# Mean transport-limited growth rate over a flat susceptor

## Statement

Carrier gas with uniform speed $U$, kinematic viscosity $\nu$ and precursor diffusivity $D$ flows along a flat susceptor of length $L$. Let

$$\mathrm{Re}_L=\frac{UL}{\nu},\qquad \mathrm{Sc}=\frac{\nu}{D}.$$

The mean transfer coefficient $\bar h$ is the mean precursor flux to the surface divided by the concentration difference between free stream and surface. Under the premises below,

$$\bar h=2\,g(\mathrm{Sc})\,\frac{D}{L}\,\mathrm{Re}_L^{1/2}, \tag{1}$$

where $g(\mathrm{Sc})$ is the dimensionless concentration gradient at the wall, defined by the boundary-layer equations. At $\mathrm{Sc}=1$ it equals the Blasius wall shear constant $\alpha$. Replacing $g$ by $\alpha\,\mathrm{Sc}^{1/3}$ gives the working formula

$$\bar h\simeq 2\alpha\,\frac{D}{L}\,\mathrm{Re}_L^{1/2}\,\mathrm{Sc}^{1/3}
=2\alpha\,D^{2/3}\nu^{-1/6}\left(\frac{U}{L}\right)^{1/2},\qquad 2\alpha= \text{0.664}. \tag{2}$$

Formula (2) agrees with (1) at $\mathrm{Sc}=1$. For every $\mathrm{Sc}>1$ it lies below (1), and the relative excess of (1) over (2) stays below its limit for $\mathrm{Sc}\to\infty$, which is 2.0 %.

If every arriving precursor molecule deposits one atom, and the solid contains $N$ such atoms per volume, the mean growth rate is

$$\bar r=\frac{\bar h\,c_\infty}{N}, \tag{3}$$

with $c_\infty$ the free-stream number concentration of the precursor. At fixed $D$, $\nu$, $c_\infty$ and $N$, both (1) and (2) give $\bar r\propto (U/L)^{1/2}$.

## Premises

1. The flow is steady, laminar and two-dimensional. The coordinate $x$ runs along the susceptor from its leading edge, and $y$ runs away from the surface.
2. The free stream has constant speed $U$, hence no pressure gradient along $x$.
3. Temperature, density, $\nu$ and $D$ are uniform.
4. The boundary-layer equations hold from $x=0$ to $x=L$; diffusion along $x$ is dropped.
5. The precursor is dilute. The gas velocity vanishes at the surface, and gas-phase reactions and thermal diffusion are left out.
6. The velocity and concentration layers both start at $x=0$. The surface concentration $c_s$ is uniform, and transport-limited growth means $c_s=0$.

The small parameter behind premise 4 follows from scales. A layer of thickness $(\nu L/U)^{1/2}$ has $\partial^2u/\partial y^2\sim U^2/(\nu L)$, while $\partial^2u/\partial x^2\sim U/L^2$. Their ratio is $\nu/(UL)=1/\mathrm{Re}_L$.

## Proof

### Reduction to ordinary equations

With velocity components $u$ and $v$ along $x$ and $y$, the premises give

$$\frac{\partial u}{\partial x}+\frac{\partial v}{\partial y}=0,\qquad
u\frac{\partial u}{\partial x}+v\frac{\partial u}{\partial y}=\nu\frac{\partial^2u}{\partial y^2},\qquad
u\frac{\partial c}{\partial x}+v\frac{\partial c}{\partial y}=D\frac{\partial^2c}{\partial y^2}.$$

Set

$$\eta=y\left(\frac{U}{\nu x}\right)^{1/2},\qquad \psi=(\nu Ux)^{1/2}f(\eta),\qquad u=\frac{\partial\psi}{\partial y},\quad v=-\frac{\partial\psi}{\partial x}.$$

Continuity is then satisfied. Since $\partial\eta/\partial x=-\eta/(2x)$,

$$u=Uf',\qquad v=\frac12\left(\frac{\nu U}{x}\right)^{1/2}(\eta f'-f).$$

The two inertial terms are

$$u\frac{\partial u}{\partial x}=-\frac{U^2}{2x}\eta f'f'',\qquad
v\frac{\partial u}{\partial y}=\frac{U^2}{2x}(\eta f'-f)f''.$$

Their sum is $-U^2ff''/(2x)$, and the viscous term is $U^2f'''/x$. Hence

$$f'''+\tfrac12 ff''=0,\qquad f(0)=f'(0)=0,\quad f'(\infty)=1. \tag{4}$$

For the concentration write $c=c_s+(c_\infty-c_s)\varphi(\eta)$. The convective terms, divided by $c_\infty-c_s$, add up to $-Uf\varphi'/(2x)$, and the diffusion term is $DU\varphi''/(\nu x)$. Therefore

$$\varphi''+\tfrac12\mathrm{Sc}\,f\varphi'=0,\qquad \varphi(0)=0,\quad\varphi(\infty)=1. \tag{5}$$

### Wall gradient

Let $\alpha=f''(0)$ and $g=\varphi'(0)$. One integration of (4) and of (5) gives

$$f''=\alpha\exp\left(-\tfrac12\int_0^\eta f\,d\eta'\right),\qquad
\varphi'=g\exp\left(-\tfrac12\mathrm{Sc}\int_0^\eta f\,d\eta'\right)=g\left(\frac{f''}{\alpha}\right)^{\mathrm{Sc}}.$$

Because $\varphi$ rises from 0 to 1,

$$g(\mathrm{Sc})=\left[\int_0^\infty\left(\frac{f''}{\alpha}\right)^{\mathrm{Sc}}d\eta\right]^{-1}. \tag{6}$$

At $\mathrm{Sc}=1$ the integral is $[f'(\infty)-f'(0)]/\alpha=1/\alpha$, so $g(1)=\alpha$.

### Mean over the length

The flux toward the surface, counted positive, is

$$J(x)=D\left.\frac{\partial c}{\partial y}\right|_{y=0}=D(c_\infty-c_s)\,g\left(\frac{U}{\nu x}\right)^{1/2}.$$

Its mean contains

$$\frac1L\int_0^L x^{-1/2}dx=\frac{2}{L^{1/2}}.$$

Consequently

$$\bar h=\frac{1}{L(c_\infty-c_s)}\int_0^LJ\,dx=2gD\left(\frac{U}{\nu L}\right)^{1/2}=2g\frac DL\mathrm{Re}_L^{1/2},$$

which is (1). The mean flux is twice the local flux at $x=L$.

### The constant $\alpha$

Let $F(\xi)$ solve the same differential equation with wall data that are all known:

$$F'''+\tfrac12FF''=0,\qquad F(0)=F'(0)=0,\quad F''(0)=1.$$

Then $f(\eta)=\alpha^{1/3}F(\alpha^{1/3}\eta)$ satisfies (4) at the wall and has $f''(0)=\alpha$. With $C=F'(\infty)$, the outer condition $\alpha^{2/3}C=1$ gives

$$\alpha=C^{-3/2}. \tag{7}$$

Define $\Lambda(\xi)=\tfrac12\int_0^\xi F\,d\xi'$. Integration of the equation for $F$ gives $F''=e^{-\Lambda}$, so

$$\Lambda'''=\tfrac12e^{-\Lambda},\qquad
\Lambda(\xi)=\tfrac14\int_0^\xi(\xi-t)^2e^{-\Lambda(t)}dt. \tag{8}$$

Inserting a power series for $F$ and comparing coefficients yields

$$\Lambda=\frac12\sum_{k\ge0}\left(-\frac12\right)^k\frac{A_k\,\xi^{3k+3}}{(3k+3)!},\qquad
A_0=1,\quad A_k=\sum_{s=0}^{k-1}\binom{3k-1}{3s}A_sA_{k-1-s}.$$

For the numerical value the series is cut after $k=8$ and used on $0\le\xi\le3$. Put into the right side of (8), this polynomial reproduces its own value at $\xi=3$ with a relative difference of 3 × 10⁻⁵. The quantities needed at $\xi=3$ are the integral in (8) and

$$F'(3)=\int_0^3e^{-\Lambda}dt,\qquad F(3)=\int_0^3(3-t)e^{-\Lambda}dt.$$

Beyond $\xi=3$ put $\xi=3+t$. Since $F''>0$, the slope $F'$ lies between $F'(3)$ and $C$. If $F$ is replaced by the straight line $F(3)+mt$, the remaining rise of $F'$ becomes

$$T(m)=\int_0^\infty\exp\left[-\Lambda(3)-\tfrac12F(3)t-\tfrac14mt^2\right]dt.$$

The choice $m=F'(3)$ makes $F$ too small and the rise too large. This gives the upper estimate $C_+=F'(3)+T(F'(3))$. The choice $m=C_+$ makes $F$ too large and gives the lower estimate $C_-=F'(3)+T(C_+)$. Through (7) these give $2\alpha=$ 0.6641 and 0.6642. The midpoint of $C_+$ and $C_-$ is used for $C$ from here on, and $2\alpha=$ 0.664 follows.

### The factor $\mathrm{Sc}^{1/3}$

In the variable $\xi=\alpha^{1/3}\eta$, equation (6) reads $g=\alpha^{1/3}/\int_0^\infty e^{-\mathrm{Sc}\,\Lambda}d\xi$. Substituting $\xi=\mathrm{Sc}^{-1/3}z$ gives

$$\frac{g}{\mathrm{Sc}^{1/3}}=\frac{\alpha^{1/3}}{K(\mathrm{Sc})},\qquad
K(\mathrm{Sc})=\int_0^\infty\exp\left[-\mathrm{Sc}\,\Lambda(\mathrm{Sc}^{-1/3}z)\right]dz. \tag{9}$$

At fixed $z$, the derivative of $\mathrm{Sc}\,\Lambda(\mathrm{Sc}^{-1/3}z)$ with respect to $\mathrm{Sc}$ is $M/3$, where $M(\xi)=3\Lambda-\xi\Lambda'$. Differentiation gives

$$M'=2\Lambda'-\xi\Lambda'',\qquad M''=\Lambda''-\xi\Lambda''',\qquad
M'''=-\xi\Lambda''''=\tfrac12\xi\Lambda'e^{-\Lambda}.$$

For $\xi>0$, $\Lambda'=F/2$ is positive, so $M'''>0$. As $M$, $M'$ and $M''$ vanish at $\xi=0$, three integrations give $M>0$. Thus $K$ decreases with $\mathrm{Sc}$, and $g/\mathrm{Sc}^{1/3}$ increases.

At $\mathrm{Sc}=1$ this ratio is $\alpha$. As $\mathrm{Sc}\to\infty$, the first term of the series gives $\mathrm{Sc}\,\Lambda(\mathrm{Sc}^{-1/3}z)\to z^3/12$. The integrand in (9) is bounded by its integrable form at $\mathrm{Sc}=1$, so the limit may be taken inside the integral:

$$K(\infty)=\int_0^\infty e^{-z^3/12}dz=12^{1/3}\,\Gamma\left(\tfrac43\right).$$

For all $\mathrm{Sc}>1$ therefore

$$\alpha<\frac{g}{\mathrm{Sc}^{1/3}}<\frac{\alpha^{1/3}}{12^{1/3}\,\Gamma(4/3)},$$

with numerical bounds 0.332 and 0.339. Taking the lower bound for $g$ turns (1) into (2) and proves the stated error limit.

The plot below shows the relative excess of (1) over (2), which depends on $\mathrm{Sc}$ alone. It starts from zero at $\mathrm{Sc}=1$ and approaches its limit of 2.0 % from below, with most of the rise completed before $\mathrm{Sc}=10$.

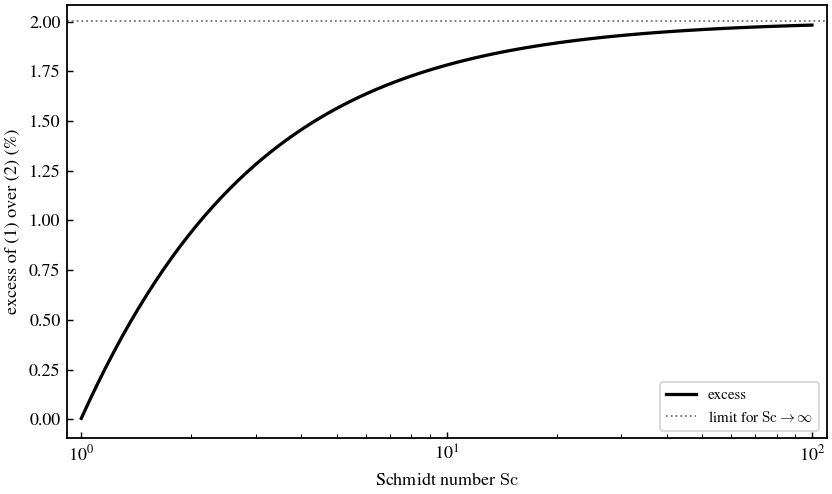

### Mass balance

The precursor lost to the surface up to $x=L$ must equal the deficit carried through the plane $x=L$:

$$\int_0^LJ\,dx=\int_0^\infty u(c_\infty-c)\,dy.$$

In similarity variables this requires $2g=\mathrm{Sc}\int_0^\infty f'(1-\varphi)d\eta$. Integration by parts turns the right side into

$$\mathrm{Sc}\int_0^\infty f\varphi'd\eta=2g\,\mathrm{Sc}\int_0^\infty\Lambda'e^{-\mathrm{Sc}\,\Lambda}d\xi=2g.$$

The factor 2 in (1) thus also follows from the gas leaving the susceptor.

### Growth rate

With $c_s=0$, the mean number of atoms deposited per area and time is $\bar hc_\infty$. A layer growing at rate $\bar r$ takes up $N\bar r$ atoms per area and time. Equating the two gives (3). $\blacksquare$

## Numerical illustration: GeCl₄ in H₂

Consider a model reactor with a susceptor of length $L=$ 5 cm. The gas is at 1000 K and 1 atm, flows at $U=$ 200 cm/s and contains a GeCl₄ mole fraction of 0.001. The assumed transport parameters are $\nu=$ 8 cm²/s and $D=$ 2.5 cm²/s. The assumed atomic density of the germanium layer is $N=$ 4.4 × 10²² cm⁻³. Each GeCl₄ molecule reaching the surface is assumed to deposit one Ge atom.

The dimensionless groups are

- $\mathrm{Re}_L=$ 125, so that $1/\mathrm{Re}_L=$ 0.0080;
- $\mathrm{Sc}=$ 3.20.

Formula (2) gives $\bar h=$ 5.47 cm/s. Evaluating $g(\mathrm{Sc})$ from the integral in (9) and inserting it in (1) gives 5.54 cm/s, which is 1.3 % higher.

The ideal gas law, with $x_{\mathrm G}$ the mole fraction and $p$ the pressure, gives

$$c_\infty=\frac{x_{\mathrm G}\,p}{k_{\mathrm B}T},$$

which equals 7.34 × 10¹⁵ cm⁻³. With $\bar h$ from (2), equation (3) yields

$$\bar r=\frac{\bar h\,c_\infty}{N}= \text{9.13}\ \text{nm/s}.$$

The local rate at the trailing edge is half of this, 4.56 nm/s. On a susceptor four times as long, with all other inputs unchanged, the mean rate would also be 4.56 nm/s, because $\bar r\propto L^{-1/2}$. These rates belong to the model defined by the assumed parameters.